# Appendix A. Dalgarno–Lewis solution and multipole polarisabilities of hydrogenic ions

## A.1 Premises and conventions

**P1.** The system consists of two non-relativistic point particles without spin-dependent interactions. Particle 1 has charge $-e$ and mass $m_1$, and particle 2 has charge $+Ze$ and mass $m_2$, with $e>0$ and $Z>0$. Each has an isotropic kinetic energy quadratic in its momentum. At separation $\rho$ their potential energy is $-Ze^2/(4\pi\varepsilon_0\varepsilon\rho)$ in SI units, with a constant relative permittivity $\varepsilon$. A hydrogenic ion in vacuum has $\varepsilon=1$. A Wannier exciton has $Z=1$, with the band masses of electron and hole as $m_1$ and $m_2$.

**P2.** A static external potential acts on both particles. At a point with distance $s$ from the origin and polar angle $\vartheta$ it is

$$\phi=-F_L\,s^LP_L(\cos\vartheta),\qquad L=1,2,3,\dots \tag{A1}$$

where $P_L$ is the Legendre polynomial with $P_L(1)=1$. This is the potential inside the medium. On the polar axis it equals $-F_Lz^L$, so $F_1$ is a uniform field along $z$ and $F_2$ is half the axial field gradient.

**P3.** The centre of mass is held at the origin as a fixed parameter, and its kinetic energy is omitted. The polarisabilities are those of the internal motion under this constraint.

**P4.** The unperturbed internal state is the 1s ground state. Its energy is expanded as a formal Rayleigh–Schrödinger series in $F_L$, and the $2^L$-pole polarisability $\alpha_L$ is defined by the second-order term,

$$\Delta\mathcal E^{(2)}=-\tfrac12\,\alpha_LF_L^2 . \tag{A2}$$

The results concern the coefficients of this series; its convergence is not assumed.

Wave functions are taken real. A function is called admissible if it and its gradient are square-integrable.

## A.2 Reduction to a one-particle problem

Let $M=m_1+m_2$ be the total mass, $\mu=m_1m_2/M$ the reduced mass, and $\boldsymbol\rho=\mathbf s_1-\mathbf s_2$ the relative coordinate, with polar angle $\theta$. By P3 the particles lie at

$$\mathbf s_1=\frac{m_2}{M}\boldsymbol\rho,\qquad \mathbf s_2=-\frac{m_1}{M}\boldsymbol\rho .$$

Their energy in the potential (A1) is $-F_LQ_L$, where the multipole moment $Q_L$ is the sum of charge times $s^LP_L(\cos\vartheta)$ over the two particles. The function $s^LP_L(\cos\vartheta)$ is a homogeneous polynomial of degree $L$ in the Cartesian coordinates. Multiplying its vector argument by a real number, positive or negative, therefore multiplies it by the $L$th power of that number, and

$$Q_L=-e\,\eta_L\,\rho^LP_L(\cos\theta),\qquad \eta_L=\left(\frac{m_2}{M}\right)^L-Z\left(-\frac{m_1}{M}\right)^L . \tag{A3}$$

The kinetic energy of the relative motion contains the reduced mass, so the internal Hamiltonian is

$$\mathcal H=-\frac{\hbar^2}{2\mu}\nabla_\rho^2-\frac{Ze^2}{4\pi\varepsilon_0\varepsilon\rho}+e\,\eta_LF_L\,\rho^LP_L(\cos\theta).$$

Introduce the units of length and energy

$$a_*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{\mu e^2},\qquad E_*=\frac{\hbar^2}{\mu a_*^2}=\frac{e^2}{4\pi\varepsilon_0\varepsilon a_*}. \tag{A4}$$

For $\varepsilon=1$ and $\mu$ equal to the free-electron mass $m_0$, these are the bohr and the hartree. With $\mathbf r=\boldsymbol\rho/a_*$ the Hamiltonian becomes $\mathcal H/E_*=H=H_0+\lambda V$, where

$$H_0=-\tfrac12\nabla^2-\frac Zr,\qquad V=r^LP_L(\cos\theta),\qquad \lambda=\frac{e\,\eta_LF_L\,a_*^L}{E_*}. \tag{A5}$$

The masses, the permittivity and the strength of the field now enter through the two units and the dimensionless coupling $\lambda$.

## A.3 The ground state and a positivity identity

Since $\nabla^2e^{-Zr}=(Z^2-2Z/r)e^{-Zr}$, the normalised function

$$\psi_0=\sqrt{Z^3/\pi}\;e^{-Zr}$$

satisfies $H_0\psi_0=E_0\psi_0$ with $E_0=-Z^2/2$. Write $D=H_0-E_0$, and denote an average over the ground-state density by $\langle X\rangle_0=\int\psi_0^2X\,d^3r$. Euler's integral for the factorial gives the radial moments for integer $k\ge0$:

$$\langle r^k\rangle_0=4Z^3\int_0^\infty r^{k+2}e^{-2Zr}\,dr=\frac{(k+2)!}{2^{k+1}Z^k}. \tag{A6}$$

The density is spherical, so angular averages factor out. With $x=\cos\theta$, they follow from the orthogonality relation

$$\frac12\int_{-1}^1P_L(x)P_{L'}(x)\,dx=\frac{\delta_{LL'}}{2L+1}. \tag{A7}$$

Because $\psi_0$ has no zeros, any admissible function can be written as $\chi=u\psi_0$. From $\nabla\psi_0=-Z\hat{\mathbf r}\psi_0$ it follows that $\psi_0\nabla u=\nabla\chi+Z\hat{\mathbf r}\chi$. Squaring and integrating gives

$$\tfrac12\langle|\nabla u|^2\rangle_0=\int\left[\tfrac12|\nabla\chi|^2+\tfrac Z2\,\hat{\mathbf r}\cdot\nabla(\chi^2)+\tfrac{Z^2}{2}\chi^2\right]d^3r .$$

Integrate the middle term by parts. The surface terms vanish for admissible functions, and $\nabla\cdot\hat{\mathbf r}=2/r$, so this term becomes $-Z\chi^2/r$. The three terms are then the kinetic energy, the Coulomb energy and $-E_0\chi^2$. Hence

$$\langle\chi|D|\chi\rangle=\tfrac12\langle|\nabla u|^2\rangle_0\ge0 . \tag{A8}$$

Equality requires $u$ to be constant. This proves that $\psi_0$ is the ground state and that it is non-degenerate, as the perturbation expansion below requires.

## A.4 The perturbation equations

Insert $\psi=\sum_n\lambda^n\psi^{(n)}$ and $E=\sum_n\lambda^nE^{(n)}$ into $H\psi=E\psi$, with $\psi^{(0)}=\psi_0$ and $E^{(0)}=E_0$. Choose intermediate normalisation, $\langle\psi_0|\psi^{(n)}\rangle=0$ for $n\ge1$. Collecting the terms in $\lambda^n$ gives

$$D\psi^{(n)}=-V\psi^{(n-1)}+\sum_{k=1}^nE^{(k)}\psi^{(n-k)} . \tag{A9}$$

Project this equation on $\psi_0$. The left side vanishes because $D$ is symmetric and $D\psi_0=0$. The normalisation removes every term of the sum with $k<n$, leaving

$$E^{(n)}=\langle\psi_0|V|\psi^{(n-1)}\rangle . \tag{A10}$$

For $n=1$ this is $\langle V\rangle_0$, which vanishes by (A7) with $L'=0$, since $L\ge1$. The ground state thus has no permanent multipole moment, and the first-order equation and second-order energy are

$$D\psi^{(1)}=-V\psi_0,\qquad E^{(2)}=\langle\psi_0|V|\psi^{(1)}\rangle . \tag{A11}$$

There is at most one admissible solution orthogonal to $\psi_0$. Indeed, the difference $\chi$ of two such solutions obeys $D\chi=0$. By (A8) it is a multiple of $\psi_0$, and orthogonality makes that multiple zero. It is therefore sufficient to construct one solution.

## A.5 The Dalgarno–Lewis solution

The Dalgarno–Lewis substitution is $\psi^{(1)}=f\psi_0$. The product rule gives

$$D(f\psi_0)=f\,D\psi_0-\nabla f\cdot\nabla\psi_0-\tfrac12\psi_0\nabla^2f .$$

The first term is zero, and the second equals $Z\psi_0\,\partial f/\partial r$. Inserting this in (A11) and dividing by $-\psi_0$ yields

$$\tfrac12\nabla^2f-Z\frac{\partial f}{\partial r}=r^LP_L(\cos\theta). \tag{A12}$$

The operator on the left is rotationally invariant, and $P_L$ is an eigenfunction of the angular part of the Laplacian with eigenvalue $-L(L+1)$. The form $f=g(r)P_L(\cos\theta)$ therefore separates the variables:

$$\mathcal Rg\equiv\frac12\left[g''+\frac2rg'-\frac{L(L+1)}{r^2}g\right]-Zg'=r^L . \tag{A13}$$

Using $k(k+1)-L(L+1)=(k-L)(k+L+1)$, the action of $\mathcal R$ on a power is

$$\mathcal R\,r^k=\tfrac12(k-L)(k+L+1)\,r^{k-2}-Zk\,r^{k-1}.$$

The source $r^L$ is produced by the second term when $k=L+1$. That choice also produces a term in $r^{L-1}$, which can be cancelled by adding the power $k=L$. For $k=L$ the coefficient of $r^{k-2}$ is zero, so no lower power arises and the construction terminates. Explicitly,

$$\mathcal R\,r^{L+1}=(L+1)\,r^{L-1}-Z(L+1)\,r^L,\qquad \mathcal R\,r^L=-ZL\,r^{L-1}.$$

Put $g=b_0r^L+b_1r^{L+1}$. Matching the coefficients of $r^L$ and $r^{L-1}$ in (A13) gives

$$-Z(L+1)\,b_1=1,\qquad (L+1)\,b_1-ZL\,b_0=0 .$$

Thus $b_1=-1/[Z(L+1)]$ and $b_0=-1/(Z^2L)$, and

$$\boxed{\,f=-\left[\frac{r^L}{Z^2L}+\frac{r^{L+1}}{Z(L+1)}\right]P_L(\cos\theta)\,} \tag{A14}$$

For $Z=1$ this reduces to $f=-[r^L/L+r^{L+1}/(L+1)]P_L$.

The function $f\psi_0$ is continuous and has a bounded gradient near the origin. The flux of that gradient through a shrinking sphere tends to zero, so the Laplacian generates no point source there. At large $r$ the function and its gradient decay as a power times $e^{-Zr}$, so it is admissible. It is orthogonal to $\psi_0$ by (A7). By the uniqueness shown in Section A.4, it is the first-order wave function.

The first-order change of the density is $2\lambda f\psi_0^2$. The bracket in (A14) is positive for $r>0$, so the density decreases where the perturbation $\lambda V$ is positive and increases where it is negative. For $L=1$, equations (A6) and (A7) give the squared norm

$$\langle\psi^{(1)}|\psi^{(1)}\rangle=\frac13\left[\frac{\langle r^2\rangle_0}{Z^4}+\frac{\langle r^3\rangle_0}{Z^3}+\frac{\langle r^4\rangle_0}{4Z^2}\right]=\frac{43}{8Z^6}. \tag{A15}$$

## A.6 The multipole polarisabilities

By (A11) the second-order energy is the ground-state average $\langle Vf\rangle_0$. Inserting (A14) and taking the angular average with (A7),

$$E^{(2)}=-\frac1{2L+1}\left[\frac{\langle r^{2L}\rangle_0}{Z^2L}+\frac{\langle r^{2L+1}\rangle_0}{Z(L+1)}\right].$$

Equation (A6) gives $\langle r^{2L+1}\rangle_0=(2L+3)\langle r^{2L}\rangle_0/(2Z)$. The bracket is therefore $\langle r^{2L}\rangle_0/Z^2$ multiplied by

$$\frac1L+\frac{2L+3}{2(L+1)}=\frac{2L^2+5L+2}{2L(L+1)}=\frac{(2L+1)(L+2)}{2L(L+1)}.$$

The factor $2L+1$ cancels against the angular average. Define the dimensionless polarisability $A_L=-2E^{(2)}$. Then

$$A_L=\frac{L+2}{L(L+1)}\,\frac{\langle r^{2L}\rangle_0}{Z^2}, \tag{A16}$$

and inserting the moment from (A6) gives

$$\boxed{\,A_L=\frac{c_L}{Z^{2L+2}},\qquad c_L=\frac{(2L+2)!\,(L+2)}{2^{2L+1}\,L\,(L+1)}\,} \tag{A17}$$

The dipole, quadrupole and octupole coefficients are $c_1=9/2$, $c_2=15$ and $c_3$ = 525/4.

To restore the units, equate the energy $E_*\lambda^2E^{(2)}$ to (A2), take $\lambda$ from (A5), and use $e^2/E_*=4\pi\varepsilon_0\varepsilon a_*$ from (A4):

$$\alpha_L=\frac{e^2\eta_L^2a_*^{2L}}{E_*}A_L=4\pi\varepsilon_0\,\varepsilon\,\eta_L^2\,a_*^{2L+1}\,\frac{c_L}{Z^{2L+2}}. \tag{A18}$$

This holds under P1–P4 for every integer $L\ge1$ and every $Z>0$. For an electron bound in vacuum to an infinitely heavy nucleus, $\eta_L=1$ and $\mu=m_0$, so (A17) is the polarisability in atomic units.

The same coefficient gives the induced moment. To first order in $\lambda$, the expectation value of $V$ in the perturbed state is $2\lambda\langle\psi_0|V|\psi^{(1)}\rangle=-\lambda A_L$. Equations (A3) and (A5) then give

$$\langle Q_L\rangle=e\,\eta_La_*^L\,\lambda A_L=\alpha_LF_L . \tag{A19}$$

If the external potential is a finite sum of terms (A1), linearity of (A11) makes the first-order function the corresponding sum of solutions (A14). Cross terms between different $L$ vanish in the second-order energy by (A7), which leaves $-\tfrac12\sum_L\alpha_LF_L^2$.

For a neutral pair, $Z=1$, the first three mass factors in (A3) are

$$\eta_1=1,\qquad \eta_2=\frac{m_2-m_1}{M},\qquad \eta_3=1-\frac{3\mu}{M}. \tag{A20}$$

The dipole polarisability of such a pair is thus fixed by $\mu$ and $\varepsilon$, whereas the quadrupole and octupole polarisabilities also depend on the mass ratio. For equal masses and $Z=1$, (A3) gives $\eta_L=0$ at every even $L$, and these polarisabilities vanish.

## A.7 Lagrangian form and the third-order energy

The eigenvalue equation and the normalisation condition are the stationarity conditions, with respect to $\psi$ and the multiplier $E$, of the Lagrangian

$$\mathcal L[\psi,E]=\langle\psi|H|\psi\rangle-E\left(\langle\psi|\psi\rangle-1\right).$$

Insert $\psi=\psi_0+\lambda\chi$, with an admissible $\chi$ for which the integrals converge. Take the multiplier through first order, which is $E=E_0$ because $E^{(1)}=0$. Using $D\psi_0=0$ and $\langle V\rangle_0=0$,

$$\mathcal L=E_0+\lambda^2J[\chi]+\lambda^3\langle\chi|V|\chi\rangle,\qquad J[\chi]=\langle\chi|D|\chi\rangle+2\langle\chi|V|\psi_0\rangle . \tag{A21}$$

**Second order.** The coefficient $J$ is the Hylleraas functional. By (A11), $V\psi_0=-D\psi^{(1)}$ and $\langle\psi^{(1)}|D|\psi^{(1)}\rangle=-E^{(2)}$. Completing the square gives

$$J[\chi]=E^{(2)}+\langle\chi-\psi^{(1)}|D|\chi-\psi^{(1)}\rangle\ge E^{(2)}, \tag{A22}$$

where the inequality follows from (A8). The Dalgarno–Lewis function therefore minimises $J$. Any trial function supplies a lower bound $A_L\ge-2J[\chi]$, with an error quadratic in the error of the function.

For $\chi=u\psi_0$, equation (A8) turns the functional into $J=\langle\tfrac12|\nabla u|^2+2uV\rangle_0$. To find how much of $A_L$ the lower power in (A14) can recover when its coefficient is optimised, take $u=t\,r^LP_L$ with a variable $t$. Legendre's equation and an integration by parts show that the angular average of $(dP_L/d\theta)^2$ is $L(L+1)/(2L+1)$. The radial derivative contributes $L^2/(2L+1)$, and the two add to $L$. Hence

$$J=\frac{t^2L}{2}\langle r^{2L-2}\rangle_0+\frac{2t}{2L+1}\langle r^{2L}\rangle_0 .$$

The minimum lies at $t=-2\langle r^{2L}\rangle_0/[L(2L+1)\langle r^{2L-2}\rangle_0]$. By (A6), the ratio $\langle r^{2L}\rangle_0/\langle r^{2L-2}\rangle_0$ equals $(L+1)(2L+1)/(2Z^2)$. Comparison with (A16) then gives

$$-2J_{\min}=\frac{4\langle r^{2L}\rangle_0^2}{L(2L+1)^2\langle r^{2L-2}\rangle_0}=A_L\left[1-\frac{L}{(2L+1)(L+2)}\right]. \tag{A23}$$

For the dipole this bound is $4/Z^4$, or $8/9$ of $A_1$. Adding the power $r^{L+1}$ puts (A14) in the trial space and closes the gap.

**Third order.** Equation (A10) expresses $E^{(3)}$ through $\psi^{(2)}$, which can be eliminated. Use (A11), the symmetry of $D$, and (A9) with $n=2$, in that order:

$$E^{(3)}=\langle\psi_0|V|\psi^{(2)}\rangle=-\langle\psi^{(1)}|D|\psi^{(2)}\rangle=\langle\psi^{(1)}|V|\psi^{(1)}\rangle-E^{(2)}\langle\psi^{(1)}|\psi_0\rangle .$$

The last overlap is zero, so $E^{(3)}$ is the cubic coefficient of (A21) at $\chi=\psi^{(1)}$. The Lagrangian evaluated with the first-order function thus gives the energy through third order, which is the case $n=1$ of the $2n+1$ theorem. Inserting (A14) in $E^{(3)}=\langle f^2V\rangle_0$ gives

$$E^{(3)}=w_L\left[\frac{\langle r^{3L}\rangle_0}{Z^4L^2}+\frac{2\langle r^{3L+1}\rangle_0}{Z^3L(L+1)}+\frac{\langle r^{3L+2}\rangle_0}{Z^2(L+1)^2}\right], \tag{A24}$$

with $w_L=\tfrac12\int_{-1}^1P_L^3\,dx$. For odd $L$ the integrand of $w_L$ is odd, and $E^{(3)}=0$. For $L=2$, integration of the polynomial gives $w_2=2/35$, so that

$$Z^{10}E^{(3)}=\frac2{35}\left[\frac{8!}{4\cdot2^7}+\frac{9!}{3\cdot2^8}+\frac{10!}{9\cdot2^9}\right],$$

which equals 76.5.

## A.8 Numerical illustration: a 1s Wannier exciton in Cu₂O

Model the exciton by P1–P4 with $Z=1$. For the permittivity take the compiled static dielectric constant of Cu₂O, $\varepsilon$ = 7.5 (Kavoulakis 1997; temperature not stated). The band masses are assumed parameters of the model: $m_1/m_0$ = 1.0 for the electron and $m_2/m_0$ = 0.7 for the hole. The results below rest on these assumptions and belong to the model.

The reduced mass is $\mu/m_0$ = 0.412. Equation (A4) gives $a_*$ = 0.964 nm and $E_*$ = 199 meV, so the 1s binding energy $E_*/2$ is 99.6 meV. Equations (A17), (A18) and (A20) give the following polarisabilities.

| Multipole | $L$ | $c_L$ | $\eta_L$ | $\alpha_L/(4\pi\varepsilon_0)$ |
|---|---|---|---|---|
| Dipole | 1 | 9/2 | 1 | 30.2 nm³ |
| Quadrupole | 2 | 15 | −0.176 | 2.91 nm⁵ |
| Octupole | 3 | 525/4 | 0.273 | 56.8 nm⁷ |

Relative to a pair with the same reduced mass and an infinitely heavy positive charge, the motion of the hole multiplies the quadrupole polarisability by $\eta_2^2$ = 0.0311 and the octupole polarisability by $\eta_3^2$ = 0.0747. It leaves the dipole polarisability unchanged.

Compared with a pair of the same reduced mass and permittivity whose positive charge is infinitely heavy, a neutral pair ($Z=1$) has its polarisabilities multiplied by $\eta_L^2$, plotted here against $m_2/m_1$ for $L=1,2,3$. The dipole factor is 1 throughout, whereas the quadrupole and octupole factors approach 1 only when one particle is much heavier than the other, and fall to 0 and $1/16$, respectively, at equal masses. The model exciton, with $m_2/m_1$ = 0.70, lies close to these minima.

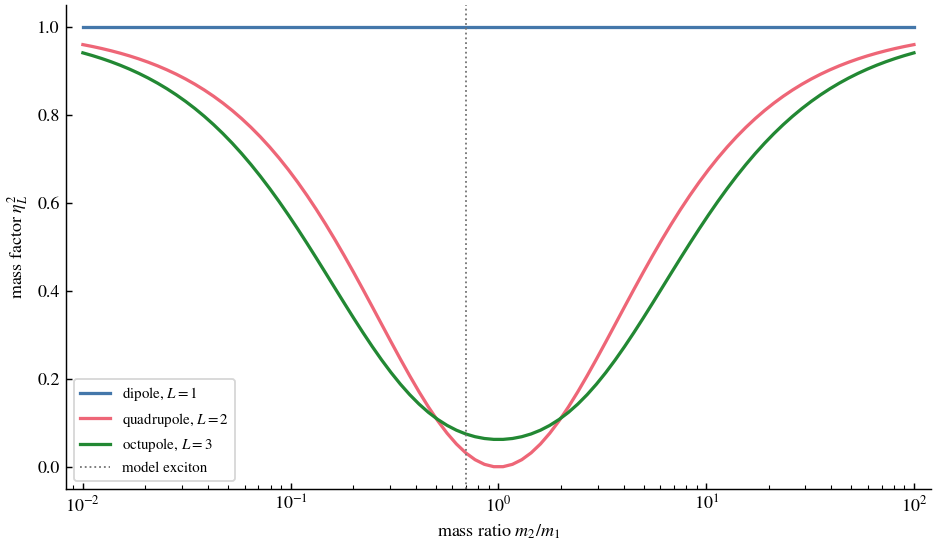

In a uniform internal field $F_1$ = 50 kV/cm, the coupling in (A5) is $\lambda$ = 0.0242. By (A15), the correction $\lambda\psi^{(1)}$ has the squared norm $43\lambda^2/8$ = 0.00315. The induced dipole (A19) corresponds to a mean electron–hole displacement $\alpha_1F_1/e$ = 0.105 nm, with the hole on the side towards which the field points. The third-order energy vanishes by (A24), so through third order in the field the 1s level of the model exciton is lowered by

$$\tfrac12\,\alpha_1F_1^2=\tfrac94\,\lambda^2E_* ,$$

which amounts to 0.262 meV.